\section*{Model and conventions}

Take a hypercubic lattice in $d\ge 2$ dimensions with unit spacing and $L$ sites along each axis. Boundaries are periodic unless stated otherwise. There are $N=L^d$ sites, $N_l=dN$ links and $N_p=d(d-1)N/2$ plaquettes (elementary squares). A link extends to a plaquette along any of the $d-1$ other axes, in either sense, so it lies in $2(d-1)$ plaquettes. Likewise a plaquette is a face of $2(d-2)$ elementary cubes.

Each link $l$ carries a variable $\sigma_l=\pm1$. The $\mathbb{Z}_2$ gauge theory is defined by
\begin{equation}
\sigma_p=\prod_{l\in p}\sigma_l,\qquad
Z=\sum_{\{\sigma\}}\exp\Big(\beta\sum_p\sigma_p\Big),\qquad
\langle X\rangle=\frac1Z\sum_{\{\sigma\}}X\exp\Big(\beta\sum_p\sigma_p\Big).
\label{eq:model}
\end{equation}
Each plaquette is counted once, and the coupling $\beta$ is dimensionless with $0<\beta<\infty$. The expansion parameters for small and large $\beta$ are, respectively,
\begin{equation}
t=\tanh\beta,\qquad u=e^{-2\beta},\qquad\text{related by}\quad t=\frac{1-u}{1+u}.
\label{eq:tu}
\end{equation}

A gauge transformation assigns a sign $\eta_x=\pm1$ to each site and replaces the variable on the link $xy$ by $\eta_x\sigma_{xy}\eta_y$. A closed path enters and leaves each of its sites, so the product of link variables along it is unchanged. In particular the weight in \eqref{eq:model} is gauge invariant.

Let $C$ be a rectangle with sides $R,T<L$ in a lattice plane spanned by axes 1 and 2. Let $D$ be the flat sheet of plaquettes that it encloses. The area, the perimeter and the Wilson loop are
\begin{equation}
A=RT,\qquad P=2(R+T),\qquad W=\Big\langle\prod_{l\in C}\sigma_l\Big\rangle .
\label{eq:W}
\end{equation}
Take $L\to\infty$ first and $R,T\to\infty$ afterwards. An \emph{area law} means that $-(\ln W)/A$ tends to a finite positive limit $s$, the string tension. A \emph{perimeter law} means that $-(\ln W)/P$ tends to a finite positive limit $f$.

For $d=2$ the sums are done in closed form. For $d\ge3$ they are treated as formal power series in $t$ or $u$, and the limits are taken coefficient by coefficient. In that case $L$ is large compared with $A$ and with the order considered.

\section*{The loop as a sum over surfaces}

A \emph{surface} $S$ is any set of plaquettes, and $|S|$ is their number. Sets are added modulo 2: $S+S'$ holds the elements that lie in one of the two sets but not in both. The boundary $\partial S$ is the set of links that lie in an odd number of plaquettes of $S$, so $\partial(S+S')=\partial S+\partial S'$. A surface with empty boundary is \emph{closed}. The six faces of a cube $K$ form a closed surface, written $\partial K$. Since $\sigma_l^2=1$,
\begin{equation}
\prod_{p\in S}\sigma_p=\prod_{l\in\partial S}\sigma_l .
\label{eq:stokes}
\end{equation}

For $\sigma_p=\pm1$ one has $e^{\beta\sigma_p}=\cosh\beta\,(1+t\sigma_p)$. Multiply out the product over plaquettes. Each term selects the surface on which the factor $t\sigma_p$ is taken, and \eqref{eq:stokes} gives
\begin{equation}
\exp\Big(\beta\sum_p\sigma_p\Big)=(\cosh\beta)^{N_p}\sum_S t^{|S|}\prod_{l\in\partial S}\sigma_l .
\label{eq:expand}
\end{equation}
The sum over one link variable gives 2 for an even power of it and 0 for an odd power. In $Z$ the surviving terms therefore have $\partial S=\emptyset$. With the loop inserted they have $\partial S=C$. The common factor $2^{N_l}(\cosh\beta)^{N_p}$ cancels:
\begin{equation}
W=\frac{\sum_{\partial S=C}t^{|S|}}{\sum_{\partial S=\emptyset}t^{|S|}} .
\label{eq:surfaces}
\end{equation}
If $\partial S=C$, then $\Sigma=S+D$ is closed, and conversely. The surfaces in the numerator are thus
\begin{equation}
S=D+\Sigma,\qquad \partial\Sigma=\emptyset,\qquad |S|=A+|\Sigma|-2|\Sigma\cap D| .
\label{eq:shift}
\end{equation}

\section*{Two dimensions at any coupling}

For $d=2$ the torus has $N_p=N$ plaquettes, and each link lies in two of them. A closed surface that contains a plaquette must contain its four neighbours, and by repetition the whole lattice. There are thus two closed surfaces, the empty one and the whole torus. By \eqref{eq:shift} there are two surfaces with boundary $C$, the sheet $D$ and its complement. Marking the finite size by an index,
\begin{equation}
W_L=\frac{t^A+t^{N-A}}{1+t^N}.
\label{eq:torus}
\end{equation}
Divide by $t^A$ and subtract 1:
\begin{equation}
0<\frac{W_L}{t^A}-1=\frac{t^{N-2A}\,(1-t^{2A})}{1+t^N}<t^{N-2A}.
\label{eq:finite}
\end{equation}
Since $t<1$ at every finite $\beta$, the bound vanishes as $L\to\infty$. Hence
\begin{equation}
W=t^A=e^{-sA},\qquad s=-\ln\tanh\beta>0\qquad(d=2).
\label{eq:two}
\end{equation}
This holds for every rectangle, with no perimeter or corner term.

On a rectangular lattice with open boundaries, a link on the rim lies in one plaquette. The whole lattice is then not closed, and the empty surface is the one closed surface left. So $W=t^A$ holds there already at finite size.

The same argument, with any set $Y$ of plaquettes in place of $D$, gives $\langle\prod_{p\in Y}\sigma_p\rangle=t^{|Y|}$ on the open lattice. These moments fix the joint distribution of the $\sigma_p$. They are the moments of independent variables of mean $t$. Call a plaquette \emph{frustrated} if $\sigma_p=-1$. Each plaquette is then frustrated independently with probability
\begin{equation}
q=\frac{1-t}{2}=\frac{u}{1+u},\qquad\text{and}\qquad W=(1-2q)^A .
\label{eq:indep}
\end{equation}

\section*{Small $\beta$ in $d\ge3$: the smallest surfaces}

A surface with fewer than $L$ plaquettes leaves some layer uncrossed along each axis. Cut the torus open at these layers and treat the surface as a finite set in the infinite lattice. Call a plaquette \emph{horizontal} if it is parallel to $D$, and \emph{upright} otherwise. A \emph{column} is the set of horizontal plaquettes with given coordinates $x_1,x_2$.

\emph{Step 1: projection.} Let $\partial S=C$. Project the horizontal plaquettes, and the links along axes 1 and 2, onto the plane of $D$. Drop all other plaquettes and links, and add the images modulo 2. This operation commutes with $\partial$, because the retained links of an upright plaquette have the same image and cancel. The image of $S$ therefore has boundary $C$.

A finite closed surface in a plane is empty, since a plaquette with the largest $x_1$ would have an unshared link. So the image of $S$ is $D$. Each column through $D$ holds an odd number of plaquettes of $S$, and $S$ has at least $A$ horizontal plaquettes.

Applied to a closed surface $\Sigma$, the projection shows that every column holds an even number of its plaquettes. The same is true for each other orientation of the projection plane. Thus $|\Sigma|$ is even, and by \eqref{eq:shift} so is $|S|-A$.

\emph{Step 2: slicing.} Cut $S$ with a hyperplane $x_\mu=k+\tfrac12$, with $k$ an integer. The cut plaquettes appear as links of a $(d-1)$-dimensional lattice, and the cut links appear as its sites. If the hyperplane misses $\partial S$, an even number of links of the section meet at each site. The section is then a union of closed paths. If it is not empty it has at least four links, and if it has four it is a unit square.

For $\mu\ge3$ the hyperplane misses $C$ and cuts no horizontal plaquette. Every upright plaquette is cut by some such hyperplane. Hence a surface with boundary $C$ has either no upright plaquettes or at least four.

\emph{Step 3: classification.} If $S$ has no upright plaquettes, its parts in different horizontal planes share no links. The part in the plane of $D$ has boundary $C$ and equals $D$. The other parts are closed, hence empty. So $S=D$, and every other surface with boundary $C$ has $|S|\ge A+4$.

Suppose $|S|=A+4$. Then $S$ has four upright plaquettes, whose section is a unit square. They are the four side walls of a cube $K$. The surface $S+\partial K$ has boundary $C$ and at most two upright plaquettes, the end faces of $K$. By Step 2 it has none, so it equals $D$. Therefore
\begin{equation}
S=D+\partial K,\qquad |S|=A+6-2|\partial K\cap D| ,
\label{eq:bump}
\end{equation}
and $|S|=A+4$ requires that $K$ have a face in $D$. One plaquette of the sheet is replaced by the five other faces of a cube.

Each of the $A$ plaquettes of $D$ is a face of $2(d-2)$ cubes, and no cube has two faces in $D$. There are thus $2(d-2)A$ such surfaces. By the parity found in Step 1, all remaining ones other than $D$ have at least $A+6$ plaquettes.

Repeat the argument with $C$ and $D$ empty. No cube has a face in $D$, so a non-empty closed surface has at least six plaquettes. The denominator of \eqref{eq:surfaces} is $1+O(t^6)$, and at fixed loop size
\begin{equation}
W=t^A\left[1+2(d-2)A\,t^4+O(t^6)\right].
\label{eq:strongW}
\end{equation}

\section*{Exponentiation and the area law}

The remainder in \eqref{eq:strongW} depends on the loop. To take $R,T\to\infty$ we need the size dependence of each coefficient of $\ln W$.

We use the linked-cluster theorem. Let objects $\gamma$, called polymers, have activities $z(\gamma)$. Let any two be either compatible or incompatible, each being incompatible with itself. Let $\Xi$ be the sum of $\prod z(\gamma)$ over all sets of pairwise compatible polymers, the empty set included. Then, as a formal power series in the activities,
\begin{equation}
\ln\Xi=\sum_X a(X)\prod_{\gamma\in X}z(\gamma).
\label{eq:cluster}
\end{equation}
The sum runs over \emph{clusters} $X$: finite collections of polymers, with repetitions allowed, that cannot be split into two mutually compatible parts. The numbers $a(X)$ are fixed by the multiplicities and the pattern of incompatibilities, and do not depend on the activities.

Split a closed surface into components that are connected through shared links. All its plaquettes at a given link belong to one component, so each component is closed. Take the connected closed surfaces as polymers, two being compatible if they share no link. By \eqref{eq:shift}, the denominator of \eqref{eq:surfaces} and $t^{-A}$ times the numerator both have the form $\Xi$. The activities are $t^{|\gamma|}$ and $t^{n(\gamma)}$, respectively, with
\begin{equation}
n(\gamma)=|\gamma|-2|\gamma\cap D|=|D+\gamma|-A\ge4 .
\label{eq:n}
\end{equation}
Subtracting the two logarithms gives
\begin{equation}
\ln W=A\ln t+\sum_X a(X)\Big[\prod_{\gamma\in X}t^{n(\gamma)}-\prod_{\gamma\in X}t^{|\gamma|}\Big].
\label{eq:strongcluster}
\end{equation}
The bracket vanishes for a cluster that has no plaquette in $D$.

The order in $t$ bounds the size of a cluster. By Step 1, $\gamma$ has at least $2|\gamma\cap D|$ horizontal plaquettes, so it has at most $n(\gamma)$ upright ones. By Step 2, each non-empty section of $\gamma$ contains a closed path. Such a path has at least two links along each of two axes, while horizontal plaquettes supply links along at most one axis. So each hyperplane that cuts $\gamma$ cuts at least two upright plaquettes. Parallel hyperplanes cut different plaquettes, and the width of $\gamma$ along any axis is therefore at most $n(\gamma)/2$. With $|\gamma|\ge n(\gamma)\ge4$, finitely many cluster shapes contribute at each order, all of bounded width.

Fix the order and let $R$ and $T$ exceed this width. Translate a cluster shape parallel to $D$. Its contributing positions are of three kinds:
\begin{itemize}
\item clear of the edges of $D$, all with one weight, and $(R-w_1)(T-w_2)$ in number, where $w_1,w_2$ depend on the shape;
\item along one edge, with a number linear in $R$ or in $T$;
\item at a corner, with a number independent of $R$ and $T$.
\end{itemize}
The sum over shapes is symmetric under exchange of $R$ and $T$. The coefficient of $t^k$ in \eqref{eq:strongcluster} thus has the form $a_kA+b_kP+c_k$, with constants $a_k,b_k,c_k$. No higher power of $A$ occurs.

Divide by $A$ and let $R,T\to\infty$, so that $P/A\to0$. Then $s=-\ln t-\sum_k a_kt^k$. The logarithm of \eqref{eq:strongW} shows that the first non-zero coefficient is $a_4=2(d-2)$ and that $a_5=0$. This is the area law:
\begin{equation}
W\sim e^{-sA},\qquad s=-\ln t-2(d-2)\,t^4+O(t^6).
\label{eq:area}
\end{equation}
Here $\sim$ means that the ratio of the logarithms of the two sides tends to 1. The $t^4$ term lowers the tension, because the displaced surfaces add positive weight to the numerator. At $d=2$ it vanishes, in agreement with \eqref{eq:two}.

\section*{Large $\beta$: the smallest frustration patterns}

Let $F$ be the set of frustrated plaquettes of a link configuration. The weight of the configuration is $e^{\beta N_p}u^{|F|}$. By \eqref{eq:stokes} with $S=D$, the loop product equals $(-1)^{|F\cap D|}$.

Every attainable pattern $F$ arises from the same number of configurations. Indeed, multiplying link by link with one configuration of pattern $F$ maps the unfrustrated configurations one to one onto those of pattern $F$. This multiplicity, which includes the gauge copies, cancels:
\begin{equation}
W=\frac{\sum_F(-1)^{|F\cap D|}\,u^{|F|}}{\sum_F u^{|F|}},
\label{eq:patterns}
\end{equation}
where each attainable pattern is counted once.

Apply \eqref{eq:stokes} to closed surfaces. It gives two constraints on $F$:
\begin{itemize}
\item[(a)] every cube has an even number of frustrated faces;
\item[(b)] every two-dimensional lattice plane, being closed on the torus, holds an even number of frustrated plaquettes.
\end{itemize}
Each plaquette lies in one such plane, so (b) makes $|F|$ even.

\emph{Lower bound.} Let $p\in F$. By (a), each of the $2(d-2)$ cubes at $p$ has a further frustrated face. These faces are distinct, because two such cubes share no face except $p$. None of them lies in the plane of $p$. By (b), that plane holds another frustrated plaquette $p'$. Hence
\begin{equation}
|F|\ge1+2(d-2)+1=2(d-1).
\label{eq:bound}
\end{equation}
The bound is attained by reversing one link $l$ in the configuration with all $\sigma=+1$. This frustrates the $2(d-1)$ plaquettes that contain $l$, called the \emph{star} of $l$.

\emph{For $d\ge3$ every minimal pattern is a star.} If equality holds in \eqref{eq:bound}, $F$ consists of $p$, $p'$ and one further face $r$ of each cube at $p$. The same count started from $p'$ shows that each $r$ also shares a cube with $p'$.

The face $r$ cannot be opposite to $p$, for then the cube between $r$ and $p$ would be the one cube joining $r$ to that plane, and it does not contain $p'$. So $r$ shares a link $l$ with $p$. Two cubes then join $r$ to the plane of $p$, and their faces in that plane are the two plaquettes containing $l$. Thus $p'$ contains $l$.

Since $p$ and $p'$ share at most one link, $l$ is the same for every $r$. For $d\ge3$ at least one $r$ exists. All members of $F$ therefore contain $l$, and $F$ is its star.

\emph{Signs.} The star of a link on $C$ has one plaquette in $D$. The star of a link in the interior of $D$ has two, and any other star has none. So $P$ stars have sign $-1$ and $N_l-P$ have sign $+1$. Larger patterns have $|F|\ge2d$, because $|F|$ is even. Then \eqref{eq:patterns} becomes
\begin{equation}
W=\frac{1+(N_l-2P)\,u^{2(d-1)}+O(u^{2d})}{1+N_l\,u^{2(d-1)}+O(u^{2d})}
=1-2P\,u^{2(d-1)}+O(u^{2d}).
\label{eq:weakW}
\end{equation}

\section*{Exponentiation and the perimeter law}

Split $F$ into components, joining two plaquettes when they are faces of a common cube. The frustrated faces of any cube belong to one component, so each component obeys (a).

We use the lattice Poincar\'e lemma for finite supports. For $d\ge3$, a finite set of plaquettes obeying (a) is the frustration pattern of a finite set of reversed links. These links can be chosen inside any box that holds the plaquettes in its interior.

Each component is thus attainable by itself, and so is any union of components. Take the components as polymers, two being compatible if no cube has a face in both. The sign in \eqref{eq:patterns} factorises over components. The denominator and the numerator have the form $\Xi$, with activities $u^{|\gamma|}$ and $(-1)^{|\gamma\cap D|}u^{|\gamma|}$. By \eqref{eq:cluster},
\begin{equation}
\ln W=\sum_X a(X)\Big[\prod_{\gamma\in X}(-1)^{|\gamma\cap D|}-1\Big]\prod_{\gamma\in X}u^{|\gamma|}.
\label{eq:weakcluster}
\end{equation}

A contributing cluster must contain a polymer with $|\gamma\cap D|$ odd. By \eqref{eq:stokes}, that polymer comes from reversing an odd number of links of $C$, so its enclosing box meets $C$. At order $u^k$ a cluster is connected and has $k$ plaquettes, counted with repetition. It therefore lies within a bounded distance of $C$.

Count translations as before. Positions clear of the edges of $D$ now contribute zero, while the edge and corner positions remain. For large $R$ and $T$ the coefficient of $u^k$ is $b'_kP+c'_k$, with constants $b'_k,c'_k$. The area term vanishes at every order.

Divide by $P$, let $R,T\to\infty$, and read the first coefficient from the logarithm of \eqref{eq:weakW}. With $u=e^{-2\beta}$ this is the perimeter law:
\begin{equation}
W\sim e^{-fP},\qquad f=2e^{-4(d-1)\beta}+O\big(e^{-4d\beta}\big)\qquad(d\ge3).
\label{eq:perimeter}
\end{equation}

\section*{Large $\beta$ in two dimensions}

For $d=2$ there are no cubes, and constraint (a) is empty. Any two plaquettes form an attainable pattern: reverse the links crossed by a path from one to the other. The weight is $u^2$ at any separation, so the minimal patterns need not be stars.

The sign is $-1$ when one plaquette of the pair is inside $D$ and the other outside. There are $A(N-A)$ such pairs, and \eqref{eq:patterns} gives
\begin{equation}
W_L=1-2A(N-A)\,u^2+O(u^4),
\label{eq:pairs}
\end{equation}
which is also the expansion of \eqref{eq:torus}. The coefficient diverges as $N\to\infty$. The limit cannot be taken term by term, and \eqref{eq:perimeter} does not extend to $d=2$.

Take $L\to\infty$ first instead. Equations \eqref{eq:two} and \eqref{eq:tu} give
\begin{equation}
s=\ln\frac{1+u}{1-u}=2u+\frac23u^3+\dots=2e^{-2\beta}+O\big(e^{-6\beta}\big).
\label{eq:twolarge}
\end{equation}
By \eqref{eq:indep}, an isolated frustrated plaquette reverses the loop from any of the $A$ positions inside it. For $d\ge3$ a minimal pattern reverses the loop from the $P$ positions on its rim. The plane therefore keeps the area law at every finite $\beta$, whereas for $d\ge3$ the series give the area law \eqref{eq:area} at small $\beta$ and the perimeter law \eqref{eq:perimeter} at large $\beta$.

\section*{Numerical illustration in $d=2$}

Take two loops of equal perimeter $P=10$: a $3\times2$ rectangle with $A=6$ and a $4\times1$ rectangle with $A=4$. The table gives $s$ and $W$ on the infinite plane from \eqref{eq:two}. The last column gives the $3\times2$ loop on a torus with $L=6$, $N=36$, from \eqref{eq:torus}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\beta$ & $t$ & $s$ & $W(3\times2)$ & $W(4\times1)$ & $W_L(3\times2)$ \\
\hline
0.5 & 0.4621 & 0.7719 & 0.009739 & 0.04560 & 0.009739 \\
1 & 0.7616 & 0.2723 & 0.1951 & 0.3364 & 0.1954 \\
2 & 0.9640 & 0.03664 & 0.8027 & 0.8637 & 0.8962 \\
\hline
\end{tabular}
\end{center}

In each row the two loops on the plane differ by the factor $t^2$ although their perimeters agree. At $\beta=$ 2 the torus value exceeds the value on the plane by the fraction 0.117, below the bound 0.415 of \eqref{eq:finite}. At the same coupling the leading term of \eqref{eq:twolarge} is $2e^{-2\beta}=$ 0.036631, against $s=$ 0.036635. Inserting $d=2$ in the leading term of \eqref{eq:perimeter} would give 0.993 for both loops. The area law gives 0.803 for the $3\times2$ loop and 0.864 for the $4\times1$ loop.

The plot below shows $-\ln W$ against $\beta$ for both loops on the plane, and for the loop of larger area on the torus with $L=$ 6. On the plane the curves keep the ratio of the areas and fall as $u$ at large $\beta$, whereas the leading term of \eqref{eq:perimeter} would give a single curve that falls as $u^2$. The torus follows the plane at small $\beta$, bends away around $Nu=1$, where frustrated plaquettes become rare on the whole lattice, and then approaches the pair term of \eqref{eq:pairs}.

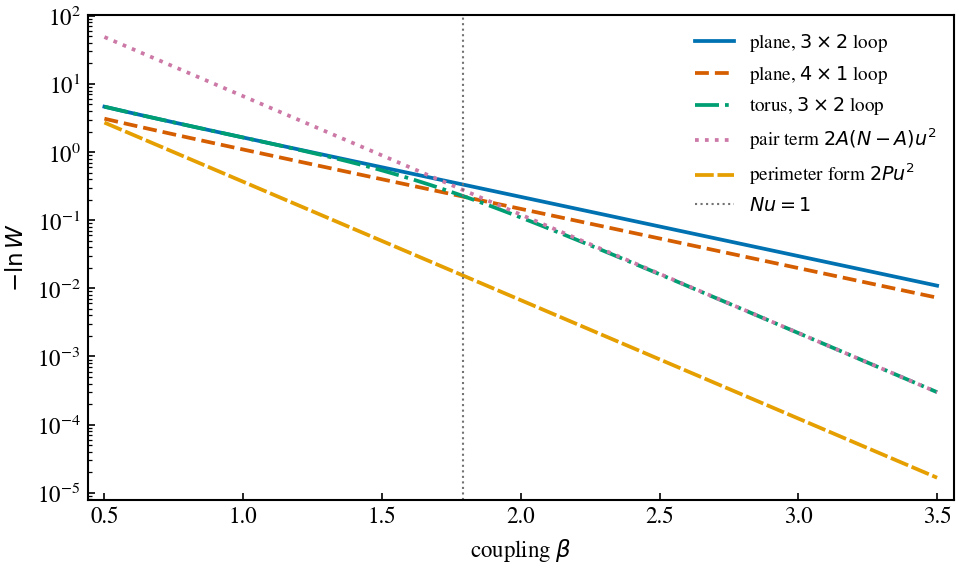

